Collinear four-point probe on a layer of finite thickness

STATEMENT

Four point contacts stand in line, with spacing s, on a laterally infinite layer of thickness t and uniform, isotropic, ohmic resistivity ρ. The top surface and the back pass no current, apart from the contacts. A direct current I enters at probe 1 and leaves at probe 4, and V is the potential of probe 2 minus that of probe 3. With x = s/t,

ρ = 2πs (V/I) / G(x),
G(x) = 1 + 4x Σₙ₌₁^∞ [1/√(x² + 4n²) − 1/√(4x² + 4n²)].

Limits:
t ≫ s: ρ → 2πs V/I.
t ≪ s: Rs = ρ/t → (π/ln 2) V/I.

An equivalent form, with K₀ the modified Bessel function, is

V/I = ρF(x)/(πt),
F(x) = ln 2 + 2 Σₘ₌₁^∞ [K₀(πmx) − K₀(2πmx)].

QUESTION

A micro four-point probe with a pitch of 10 µm stands on an epitaxial layer 20 µm thick. The layer is a model with an assumed resistivity of 1 Ω cm and an insulating back. How does V/I respond to each of these changes, made one at a time from the initial state?

A. The layer is thinned to 10 µm.
B. The pitch is raised to 20 µm.
C. The layer is thinned to 2 µm.
D. The back becomes a perfect conductor.

PREDICTION BY REASONING

A and C: V/I rises. Every image term in the voltage grows as t falls. The rise is by a smaller factor than the thickness ratio, because t(V/I) = ρF(x)/π and F decreases with x.

B: V/I falls, since F decreases with x at fixed t. The size follows from A. Scaling s and t together by 2 leaves x unchanged and halves V/I. State B is state A scaled in this way, so its V/I is half that of A.

D: V/I falls. The image terms now alternate in sign, beginning with a negative one, and shrink with n. Their sum is therefore negative, whereas with an insulating back it is positive.

CALCULATION

Initially x = 0.500 and G = 1.094, so V/I = 174 Ω.

A. V/I = 239 Ω, a rise of 37.5 %.
B. V/I = 120 Ω, a fall of 31.2 %.
C. V/I = 1100 Ω, which is 6.34 times the initial value. It exceeds the thin-layer limit ρ ln 2/(πt) by a fraction of 1.4 × 10⁻⁷.
D. V/I = 148 Ω, a fall of 14.7 %.

The percentages and ratios do not depend on the assumed resistivity, because V/I is proportional to ρ in every case.

Layer thickness t is varied in the plot of V/I, with the pitch held at 10 µm, the resistivity at 1 Ω cm and the back insulating. The full result lies above both limits, joining the thin-layer line as t falls and levelling off towards the thick-layer value ρ/(2πs) as t grows.

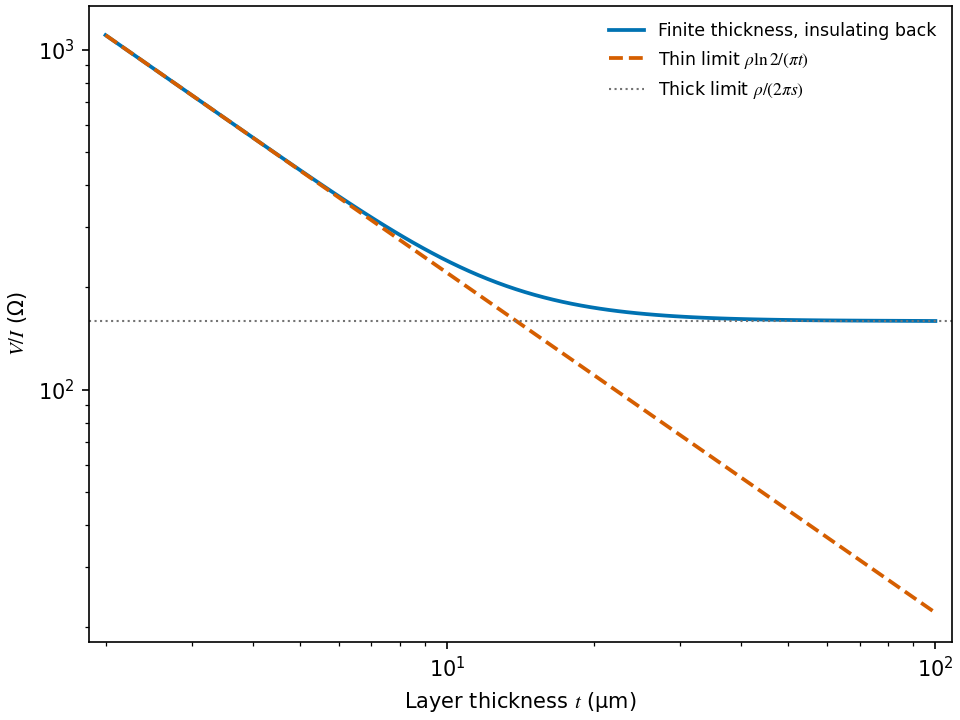

PROOF

1. Images. A surface contact feeding current I into a half-space produces the potential ρI/(2πR) at distance R. Let z be the depth. Repeat the source and the sink at z = 2nt for all integers n, with unchanged strengths. Pairing n with −n cancels the normal field at z = 0 away from the contacts; pairing n with 1 − n cancels it at z = t. Source and sink terms are added together for each n, which makes the series converge.

2. Voltage. Probe 2 is s from the source and 2s from the sink; for probe 3 these distances are exchanged. Hence

V/I = (ρ/π) Σₙ h(2nt), summed over all integers n,
h(z) = 1/√(s² + z²) − 1/√(4s² + z²).

The term n = 0 gives ρ/(2πs). Combining n with −n gives V/I = ρG(x)/(2πs), the stated result. For z > 0,

dh/dz = −z[(s² + z²)^(−3/2) − (4s² + z²)^(−3/2)] < 0,

so every image term grows when t falls.

3. Thick limit. Since 1/√u is convex and decreasing, each bracket in G is positive and at most 3x²/(16n³). Thus 0 < G − 1 ≤ (3/4)ζ(3)x³, where ζ(3) = Σₙ₌₁^∞ 1/n³, and G → 1 as x → 0.

4. Thin limit. The integral of h(z) cos(kz) over all z is 2[K₀(ks) − K₀(2ks)] for k > 0 and 2 ln 2 for k = 0. Poisson summation with step 2t uses k = πm/t and gives F(x). As x → ∞ the Bessel terms vanish, leaving V/I → ρ ln 2/(πt).

5. Monotonic F. With y = πmx, the derivative of K₀(y) − K₀(2y) with respect to y is −K₁(y) + 2K₁(2y). Since d[yK₁(y)]/dy = −yK₀(y) < 0, one has 2yK₁(2y) < yK₁(y). The derivative is negative for every m, so F decreases with x.

6. Conducting back. Take the back as the zero of potential. Giving the images at 2nt the factor (−1)ⁿ makes the pair n, 1 − n cancel in potential at z = t, while the condition at z = 0 still holds. Therefore

V/I = (ρ/π) Σₙ (−1)ⁿ h(2nt), summed over all integers n.

Because h decreases with |z|, the terms with n ≠ 0 have a negative sum, which proves the sign in D.